APPENDIX: BARRETT PERMITTIVITY OF A QUANTUM PARAELECTRIC CAPACITOR DIELECTRIC

1. Result and conventions

A paraelectric dielectric is described by one polar soft-mode coordinate u per cell, taken along the field. Its relative permittivity is

k(T) = k∞ + C / [ (T₁/2) coth(T₁/(2T)) − T₀ ].   (1)

Here k∞ is the background permittivity of all polarization other than the soft mode, and C, T₁ and T₀ are temperatures fixed by the microscopic parameters below. The short form k = C/[…] is equation (1) with k∞ set to zero. SI units are used, E is the macroscopic field, and k is the static permittivity in the limit of small E.

Each of the N cells has volume v. Its coordinate u has mass m, momentum p and effective charge Z, so that its dipole moment is Zu. The energy of an uncoupled cell in a force f = ZE is

h = p²/(2m) + κu²/2 + bu⁴/4 − fu, with κ > 0 and b > 0.   (2)

The coupling between cells has strength J > 0 and favours equal displacements. With x = ⟨u⟩ the mean displacement, the electric displacement is ε₀k∞E + Zx/v, hence

k = k∞ + Zx/(vε₀E).   (3)

Two further definitions are

Ω = √(κ/m), T₁ = ħΩ/k_B.   (4)

Ω is the angular frequency of an uncoupled cell at b = 0. It differs from the frequency of the collective soft mode, whose stiffness also contains J and b.

The anharmonicity is weak: b is a small parameter, and J − κ is of first order in b. The inverse susceptibility is then itself of first order in b, and both derivations obtain this leading order.

2. First derivation: force balance in a mean field

(a) The exact balance of forces

In the mean-field description each cell feels the applied force and a force Jx from the others. Its energy is equation (2) with f replaced by

φ = ZE + Jx.   (5)

The cell is in thermal equilibrium, with density operator ρ proportional to exp(−h/(k_BT)). Because ρ commutes with h, the trace of ρ[p, h] vanishes. The commutator follows from [p, u] = −iħ:

[p, h] = −iħ(κu + bu³ − φ).

The mean force is therefore zero:

κx + b⟨u³⟩ = φ.   (6)

No expansion in b has been made up to this point.

(b) The cubic average

The factor b already stands in front of ⟨u³⟩, so to first order this average may be taken at b = 0. At b = 0 the force displaces the harmonic oscillator without changing its stiffness. Write u = x + w, where w is the fluctuation about the mean. The distribution of w is even, so ⟨w⟩ = 0 and ⟨w³⟩ = 0, which gives

⟨u³⟩ = x³ + 3x⟨w²⟩ = x³ + 3xs, with s = ⟨w²⟩.

The difference between the mean displacement at b = 0 and the mean at finite b is of order b. It enters equation (6) at order b². For a small field the term x³ drops out, and equation (6) becomes

φ = (κ + 3bs)x.   (7)

The fluctuations thus stiffen the cell by 3bs.

(c) The fluctuation from the energy levels

The harmonic levels are ħΩ(n + 1/2) with n = 0, 1, 2, … . By the virial theorem half of each energy is potential energy, κ⟨w²⟩ₙ/2, so that

⟨w²⟩ₙ = ħΩ(n + 1/2)/κ.

Let q = exp(−T₁/T). The thermal average over the levels uses the geometric series Σqⁿ = 1/(1 − q) and its derivative Σnqⁿ = q/(1 − q)²:

Σ(n + 1/2)qⁿ / Σqⁿ = 1/2 + q/(1 − q) = (1/2)(1 + q)/(1 − q) = (1/2) coth(T₁/(2T)).

With ħΩ = k_BT₁ this gives

s = (k_B/κ)(T₁/2) coth(T₁/(2T)).   (8)

(d) The permittivity

Insert equation (5) into equation (7) and solve for x:

x = ZE/(κ − J + 3bs).   (9)

Equation (3) then reads

k = k∞ + (Z²/(vε₀)) / [ κ − J + (3bk_B/κ)(T₁/2) coth(T₁/(2T)) ].

Divide numerator and denominator by 3bk_B/κ. The result is equation (1), with

C = Z²κ/(3bk_Bε₀v), T₀ = κ(J − κ)/(3bk_B).   (10)

Since J − κ is of first order in b, T₀ stays finite as b tends to zero. The paraelectric state is stable when the denominator of equation (1) is positive.

3. Second derivation: path integral with infinite-range coupling

(a) The partition function

This derivation starts from a Hamiltonian for all cells and postulates no mean field. The coupling energy is −(J/(2N))U², where U = Σuᵢ is the sum of all displacements. Every pair of cells is thus coupled equally. Let θ = ħ/(k_BT) be the length of the imaginary-time interval. The partition function is

Q = ∫Du exp(−S/ħ),

S = ∫₀^θ dτ { Σᵢ[ m(duᵢ/dτ)²/2 + κuᵢ²/2 + buᵢ⁴/4 − fuᵢ ] − (J/(2N))U² },

with paths that are periodic in τ with period θ.

A Gaussian integral over an auxiliary force η(τ) removes the product of different displacements:

exp[ (J/(2Nħ))∫U²dτ ] ∝ ∫Dη exp[ −(1/ħ)∫(Nη²/(2J) − ηU)dτ ].

The identity follows by completing the square at η = JU/N, and it requires J > 0. The cells are now independent of one another, and each moves in the force f + η(τ).

(b) The limit of many cells

Let g(τ) = ⟨u(τ)u(0)⟩ be the correlation function of one uncoupled cell at zero force. Define its static response as

χ = (1/ħ)∫₀^θ g(τ)dτ.

For a constant and small force f + η, the logarithm of the one-cell partition function changes by χ(f + η)²/(2k_BT). The total exponent for constant η is therefore

(N/(k_BT)) [ −η²/(2J) + χ(f + η)²/2 ].   (11)

Because N multiplies the bracket, the integral over η is governed for N → ∞ by the stationary point of the bracket. Setting the derivative with respect to η to zero gives η/J = χ(f + η), so

η = Jχf/(1 − Jχ).

This point is a maximum when Jχ < 1. The time-dependent Fourier components of η do not mix with the constant f at quadratic order. At leading order their response is 1/(κ + mωₙ²) with ωₙ ≠ 0. This is smaller than 1/κ, so for small enough b these components are stable as well. Their fluctuations contribute to ln Q/N at order 1/N and vanish in the limit.

Inserting the stationary η into equation (11) gives the field-dependent part

ln Q/N = χf²/[2k_BT(1 − Jχ)].

The mean displacement is k_BT times the derivative of ln Q/N with respect to f:

x = χf/(1 − Jχ) = f/(1/χ − J).   (12)

(c) The response of one cell

At b = 0 expand the path as u(τ) = Σcₙ exp(iωₙτ), with ωₙ = 2πnk_BT/ħ and n running over all integers. The harmonic action divided by ħ is Σ(mωₙ² + κ)|cₙ|²/(2k_BT). Each component is Gaussian, with

⟨|cₙ|²⟩ = k_BT/(mωₙ² + κ).

Call the harmonic correlation function g₀. Its integral over τ selects n = 0:

∫₀^θ g₀dτ = θk_BT/κ = ħ/κ.

At b = 0 the static response is therefore 1/κ.

The first-order change of g comes from one insertion of −(b/(4ħ))∫u(τ′)⁴dτ′. By Wick's theorem the two outer coordinates u(τ) and u(0) pair with two of the four inner ones in 4 × 3 = 12 ways, and the remaining two inner coordinates give g₀(0). The pairings that leave the outer coordinates joined to each other cancel against the normalization. Hence

g(τ) = g₀(τ) − (3b/ħ)g₀(0)∫₀^θ g₀(τ − τ′)g₀(τ′)dτ′.

Integrate over τ and divide by ħ. The double integral factorizes into (ħ/κ)², which gives

χ = 1/κ − 3bg₀(0)/κ², and to first order 1/χ = κ + 3bg₀(0).   (13)

(d) The fluctuation from the frequency sum

The equal-time value is the sum over all components:

g₀(0) = Σₙ k_BT/(mωₙ² + κ).

Put A = T₁/(2πT), so that Ω/ωₙ = A/n for n ≠ 0. The sum becomes

g₀(0) = (k_BT/κ) Σₙ A²/(n² + A²).

The partial-fraction series of the hyperbolic cotangent is Σₙ 1/(n² + A²) = (π/A) coth(πA), with n over all integers. It yields

g₀(0) = (k_BT/κ)πA coth(πA) = (k_B/κ)(T₁/2) coth(T₁/(2T)).   (14)

(e) The permittivity

Equations (12), (13) and (14) with f = ZE give

x = ZE / [ κ − J + (3bk_B/κ)(T₁/2) coth(T₁/(2T)) ].

Equation (3) turns this into

k = k∞ + (Z²/(vε₀)) / [ κ − J + (3bk_B/κ)(T₁/2) coth(T₁/(2T)) ].

Multiplying numerator and denominator of the fraction by κ/(3bk_B) gives a numerator Z²κ/(3bk_Bε₀v) = C and a constant term κ(κ − J)/(3bk_B) = −T₀ in the denominator. This is equation (1).

4. Limits and the condition for a paraelectric ground state

For small y, y coth y = 1 + y²/3 + … . With y = T₁/(2T) this becomes

(T₁/2) coth(T₁/(2T)) = T + T₁²/(12T) + … .   (15)

For T much above T₁ the soft-mode part of k therefore takes the Curie–Weiss form C/(T − T₀), provided that T₁²/(12T) is also small against T − T₀. The first-order treatment requires 3bs/κ to remain small at the same temperature. By equation (8) this means 3bk_BT/κ² ≪ 1 in the classical range.

For low temperature the identity coth y = 1 + 2/(exp(2y) − 1) gives

(T₁/2) coth(T₁/(2T)) = T₁/2 + T₁/(exp(T₁/T) − 1).   (16)

The second term vanishes exponentially as T → 0. If T₁/2 > T₀, the permittivity saturates at

k(0) = k∞ + C/(T₁/2 − T₀).   (17)

The second term of equation (16) is positive and rises with T. The denominator of equation (1) is then positive at every temperature, and k falls as T rises. For 0 < T₀ < T₁/2 the classical denominator T − T₀ vanishes at T = T₀, so it is the zero-point motion that keeps the model paraelectric down to T = 0.

If T₀ > T₁/2, the denominator vanishes at

T_c = T₁/[2 artanh(T₁/(2T₀))],   (18)

and the paraelectric state is stable for T > T_c. At T₀ = T₁/2 the permittivity diverges as T → 0.

5. A model dielectric with the cell of KTaO₃ at 10 K

The model takes two compiled values for KTaO₃: the lattice constant a = 3.9885 Å at 300 K (listed by Wikipedia), and the high-frequency dielectric constant 4.592, temperature not stated (listed by Houtput 2024). The model sets v = a³ and k∞ to the second value, and holds both fixed with temperature.

The remaining parameters are assumed: C = 50000 K, T₁ = 60 K, T₀ = 15 K, m = 100 amu and Z = 3 elementary charges. The permittivities below are results of this model, not values for the material.

Since T₁/2 = 30 K exceeds T₀, the model has a paraelectric ground state. At 10 K the quantum temperature scale is

(T₁/2) coth(T₁/(2T)) = 30.15 K,

and equation (1) gives k = 3305. The background k∞ supplies 0.14 percent of this value. Equation (17) gives k(0) = 3338.

For a capacitor with fixed geometry, a uniform field and ideal electrodes, the capacitance is proportional to k. Cooling the model capacitor from 10 K towards zero temperature raises its capacitance by 0.99 percent.

The Curie–Weiss form has its pole at T₀, which lies above 10 K, so it gives a negative soft-mode contribution at that temperature. At 100 K equation (1) gives k = 573, and k∞ + C/(T − T₀) gives 593. The leading correction T₁²/(12T) in equation (15) is then 3.0 K. It raises the denominator and lowers k, in agreement with the order of the two values.

Does the denominator of equation (1) stay positive where the classical denominator T − T₀ changes sign? The figure shows the quantum temperature scale (T₁/2) coth(T₁/(2T)) and its classical counterpart T for T₁ = 60 K and T₀ = 15 K, so that the height of each curve above the line T₀ is the respective denominator. The classical line falls below T₀ on cooling, whereas the quantum curve levels off at T₁/2 = 30 K and stays above T₀; towards high temperature the two curves approach each other.

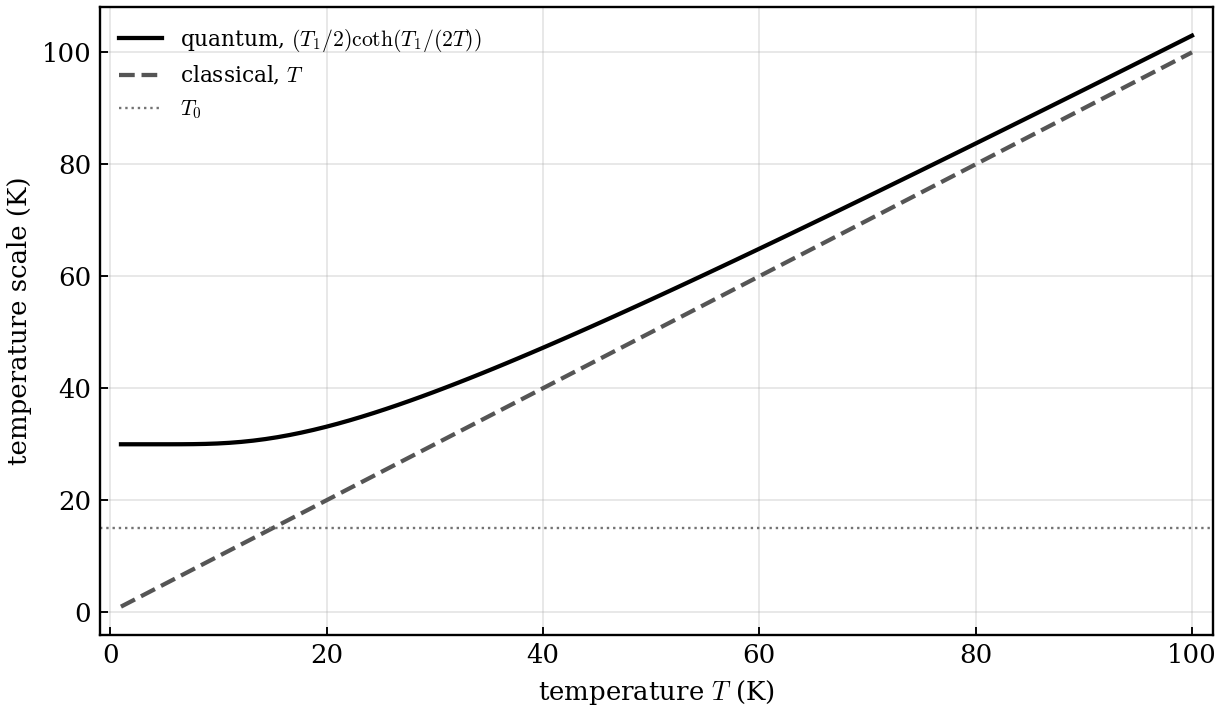

The mass and charge determine the size of the expansion parameter. Equation (4) gives κ = mΩ² = 10.2 N/m. Equation (10) then fixes b and J, with (J − κ)/κ = 0.012. The relative stiffening 3bs/κ is 0.024 at 10 K and 0.083 at 100 K.

6. What each route assumes

Both routes share these premises:

– One polar coordinate per cell, with the energy of equation (2), responds linearly to a small static field.
– The parameters κ, b, J, Z, m, v and k∞ do not depend on temperature.
– The quartic term is kept to first order, and J − κ is of the same order as b.
– The system is in thermal equilibrium in its stable paraelectric state.

The force-balance route assumes in addition that the other cells act on a given cell through the mean force Jx. Correlations between the fluctuations of different cells are thereby left out at the start. The route then needs the stationarity of the equilibrium state, the evenness of the harmonic fluctuations and the harmonic energy levels. It uses neither a path integral nor Wick's theorem.

The path-integral route assumes instead an explicit coupling of equal strength between all pairs of cells, J > 0 and the limit N → ∞. The mean force follows from these premises: at the stationary point η = Jχ(f + η) = Jx. The route needs Wick's theorem for the harmonic paths and obtains the hyperbolic cotangent from a sum over imaginary-time frequencies. It uses neither the energy levels nor the force balance.

The mean-field premise of the first route is thus a consequence of the infinite-range coupling in the second. For a coupling of finite range, the second derivation does not supply that premise, and equation (1) then rests on the mean-field assumption of the first.